**Claim.** In a cascade of identical positive-edge flip-flops with clock period $T$ and high fraction $d$, each added flip-flop adds one period of resolution time. Apart from fixed transfer corrections, it multiplies the mean time between failures (MTBF) by $e^{T/\tau_{\rm eff}}$, where

$$\frac{1}{\tau_{\rm eff}}=\frac{d}{\tau_m}+\frac{1-d}{\tau_s}.$$

Here $\tau_m$ and $\tau_s$ are the regeneration time constants of master and slave.

**Comment 1: the premises.**

- The master is transparent while the clock is low and closed while it is high. The slave is transparent while the clock is high and closed while it is low. Clock edges are abrupt.
- For every data arrival inside the failure window, the closed latches stay in the linear range about their balance point.
- A transparent latch follows its driver linearly, with one time constant and without acting back on it.
- Data transitions have mean rate $f_D$ and are uniformly distributed in phase over the clock period.

Signs of the latch coordinates are chosen so that all signal gains below are positive.

**Comment 2: why a closed latch has one growth constant, even with unequal nodes.** Let $v_1,v_2$ be the deviations of the two storage nodes from balance, $C_1,C_2$ their capacitances to ground, and $g_m$ the transconductance of each inverter. With output conductance and coupling capacitance between the nodes set to zero,

$$C_1\dot v_1=-g_m v_2,\qquad C_2\dot v_2=-g_m v_1 .$$

Define the weighted difference

$$u=\frac{\sqrt{C_1}\,v_1-\sqrt{C_2}\,v_2}{\sqrt{C_1}+\sqrt{C_2}} .$$

Differentiating its numerator gives

$$-\frac{g_m v_2}{\sqrt{C_1}}+\frac{g_m v_1}{\sqrt{C_2}}
=\frac{g_m}{\sqrt{C_1C_2}}\left(\sqrt{C_1}\,v_1-\sqrt{C_2}\,v_2\right).$$

Hence

$$\dot u=\frac{u}{\tau},\qquad \tau=\frac{\sqrt{C_1C_2}}{g_m}.$$

The weighted sum $\sqrt{C_1}v_1+\sqrt{C_2}v_2$ obeys the same equation with the opposite sign, so it decays as $e^{-t/\tau}$. As a further premise, the next latch is driven by the growing coordinate $u$ alone.

Now let master and slave use equal inverters and equal node capacitances $C$, and let the output load $C_L$ hang directly on one slave node. Then

$$\tau_m=\frac{C}{g_m},\qquad \tau_s=\frac{\sqrt{C(C+C_L)}}{g_m}=\tau_m\sqrt{1+\frac{C_L}{C}} .$$

The load enters under a square root because it slows one of the two nodes in the loop.

**Comment 3: what the transparent latch hands over.** Start the clock-high phase at $t=0$. The closed master has $u(t)=u_0e^{t/\tau_m}$. Let $x$ be the slave's coordinate, defined as in Comment 2. While the slave is transparent,

$$\theta_s\dot x=-x+G_s u(t),$$

with following time $\theta_s$ and path gain $G_s$. Multiplying by $e^{t/\theta_s}/\theta_s$ and integrating from $0$ to $t$ gives

$$x(t)=x_0e^{-t/\theta_s}+\frac{G_su_0}{\theta_s}\int_0^t e^{-(t-s)/\theta_s}e^{s/\tau_m}\,ds .$$

The integral is elementary:

$$x(t)=x_0e^{-t/\theta_s}+\frac{G_su_0}{1+\theta_s/\tau_m}\left(e^{t/\tau_m}-e^{-t/\theta_s}\right).$$

At the falling edge $t=dT$. The coefficient of $u_0$ is therefore

$$A_m e^{dT/\tau_m}(1-\epsilon_H),\qquad A_m=\frac{G_s}{1+\theta_s/\tau_m},$$

with $\epsilon_H=e^{-dT(1/\tau_m+1/\theta_s)}$. The slave thus starts its own regeneration from a signal that already carries the master's full exponential gain. The factor $A_m$ depends on neither $T$ nor $d$.

**Comment 4: the second half of the period.** At the falling edge the slave closes. Its node voltages are continuous, apart from a possible signal-independent charge step. It then grows as $e^{t/\tau_s}$ for a time $(1-d)T$, while the master of the next flip-flop follows it with following time $\theta_m$ and gain $G_m$. The calculation of Comment 3 applies with the roles exchanged. The coefficient for this phase is

$$A_s e^{(1-d)T/\tau_s}(1-\epsilon_L),\qquad A_s=\frac{G_m}{1+\theta_m/\tau_s},$$

with $\epsilon_L=e^{-(1-d)T(1/\tau_s+1/\theta_m)}$.

Take both phases long enough that $\epsilon_H$ and $\epsilon_L$ can be dropped against 1. Let $u_k$ be the coordinate of the $k$-th master as it closes. The two phases combine into

$$u_{k+1}=g\,u_k+b_k,\qquad g=A_mA_s\exp\!\left[\frac{dT}{\tau_m}+\frac{(1-d)T}{\tau_s}\right].$$

The exponents add because the gains act one after the other. The constant $b_k$ collects the old latch states and the charge steps.

**Comment 5: why the offsets $b_k$ do not spoil the exponential.** Near the critical arrival time $t_0$, the first master closes with $u_1=K(t_a-t_0)$, where $t_a$ is the data arrival time and $K$ a conversion slope. Let the output of an $N$-stage chain be read at a fixed delay after the last master closes. The quantity read is $r\,u_N+\text{const}$, with the same $r$ for every $N$. Repeated use of the recursion gives

$$r\,u_N+\text{const}=rKg^{N-1}(t_a-t_0)+B_N,$$

where $B_N$ does not depend on $t_a$. A failure means that the magnitude of this quantity is below a threshold $V_c$. The two boundaries, at $+V_c$ and $-V_c$, are separated in arrival time by

$$w_N=\frac{2V_c}{rKg^{N-1}} .$$

$B_N$ moves the window but cancels from its width. With uniformly distributed arrivals, the width alone sets the probability.

**Comment 6: from window to MTBF.** A data transition falls in the window with probability $w_N/T$, so the mean failure rate is $f_Dw_N/T$. Its reciprocal is

$$\mathrm{MTBF}_N=\frac{T}{f_Dw_N}=\frac{T\,rK}{2V_cf_D}\,g^{N-1}.$$

Adding one flip-flop at fixed $T$, $d$ and $f_D$ leaves the prefactor unchanged:

$$\frac{\mathrm{MTBF}_{N+1}}{\mathrm{MTBF}_N}=g=A_mA_s\,e^{T/\tau_{\rm eff}},\qquad \frac1{\tau_{\rm eff}}=\frac d{\tau_m}+\frac{1-d}{\tau_s}.$$

This is the claim. The phrase "added period" refers to an added stage. Stretching $T$ in an existing chain would also change the prefactor.

**Comment 7: the corrections read as lost time.** Define $\delta_m=-\tau_m\ln A_m$ and $\delta_s=-\tau_s\ln A_s$. Then

$$g=\exp\!\left[\frac{dT-\delta_m}{\tau_m}+\frac{(1-d)T-\delta_s}{\tau_s}\right].$$

For unit path gains, $\delta_m=\tau_m\ln(1+\theta_s/\tau_m)$, which is positive and smaller than $\theta_s$ because $\ln(1+y)<y$ for $y>0$. Likewise $0<\delta_s<\theta_m$.

**Comment 8: average the rates, not the time constants.** Let $\bar\tau=d\tau_m+(1-d)\tau_s$. Multiplying out gives

$$\frac{\bar\tau}{\tau_{\rm eff}}=1+d(1-d)\frac{(\tau_m-\tau_s)^2}{\tau_m\tau_s}.$$

For $0<d<1$ and unequal latches, $\bar\tau$ exceeds $\tau_{\rm eff}$ and so understates the gain per period. Moreover,

$$\frac{\partial}{\partial d}\frac1{\tau_{\rm eff}}=\frac1{\tau_m}-\frac1{\tau_s},$$

which is positive for a slave slowed by its load. At fixed period, a longer high phase then raises $g$, since it gives more time to the faster latch.

**Comment 9: a loaded model flip-flop in numbers.** Consider a model flip-flop whose output is taken directly from a slave storage node. The assumed parameters are $g_m=$ 0.1 mA/V, $C=$ 1 fF, $C_L=$ 3 fF, following times $\theta_s=$ 20 ps and $\theta_m=$ 10 ps, and path gains $G_s=G_m=$ 1. The clock has $T=$ 400 ps and $d=$ 0.4.

| Quantity | Value |
|---|---|
| $\tau_m$ | 10 ps |
| $\tau_s$ | 20 ps |
| $\tau_{\rm eff}$ | 14.3 ps |
| $\delta_m$ | 11.0 ps |
| $\delta_s$ | 8.11 ps |
| $\epsilon_H$ | 3.78 × 10⁻¹¹ |
| $\epsilon_L$ | 2.32 × 10⁻¹⁶ |
| $e^{T/\tau_{\rm eff}}$ | 1.45 × 10¹² |
| $g$, with transfer corrections | 3.21 × 10¹¹ |

In this model, one more flip-flop multiplies the MTBF by 3.21 × 10¹¹. Using $\bar\tau=$ 16 ps in place of $\tau_{\rm eff}$ would understate the exponential factor by a factor of 20.1. Raising the high fraction to 0.6 at the same period multiplies $g$ by 54.6.

Comment 8, the averaging of rates instead of time constants, is illustrated by plotting the exponential factor per added flip-flop against $d$, without transfer corrections, at fixed $T=$ 400 ps, $\tau_m=$ 10 ps and $\tau_s=$ 20 ps. On the logarithmic axis the factor with $\tau_{\rm eff}$ rises as a straight line, while the one with $\bar\tau$ sags below it and meets it only at $d=0$ and $d=1$.

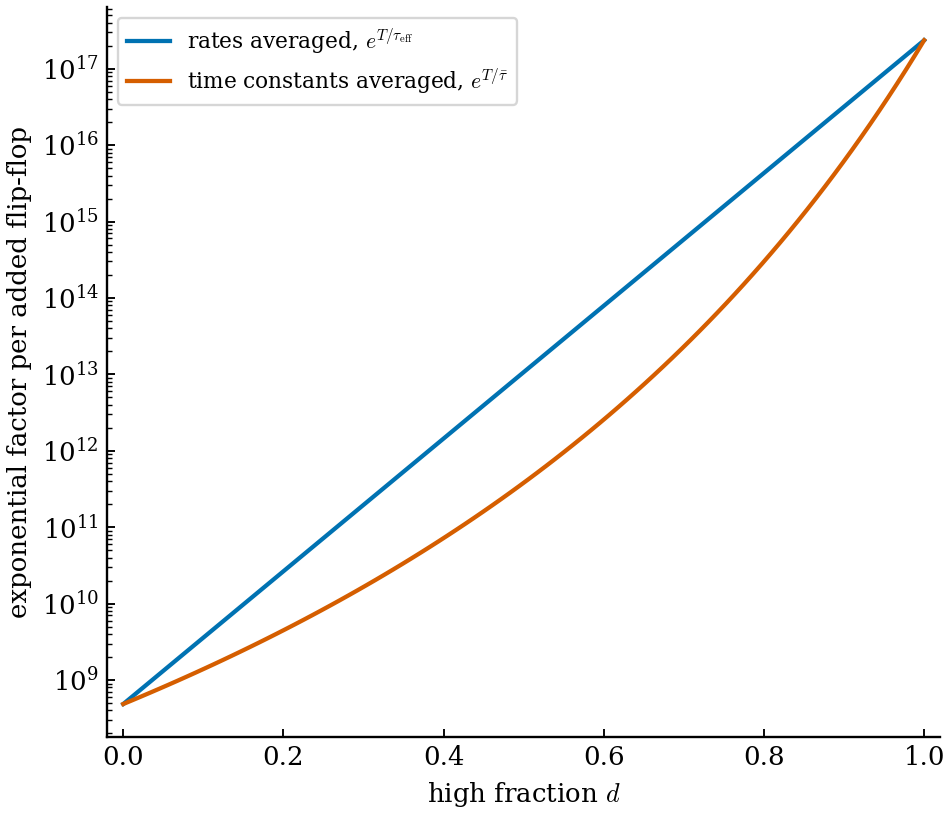

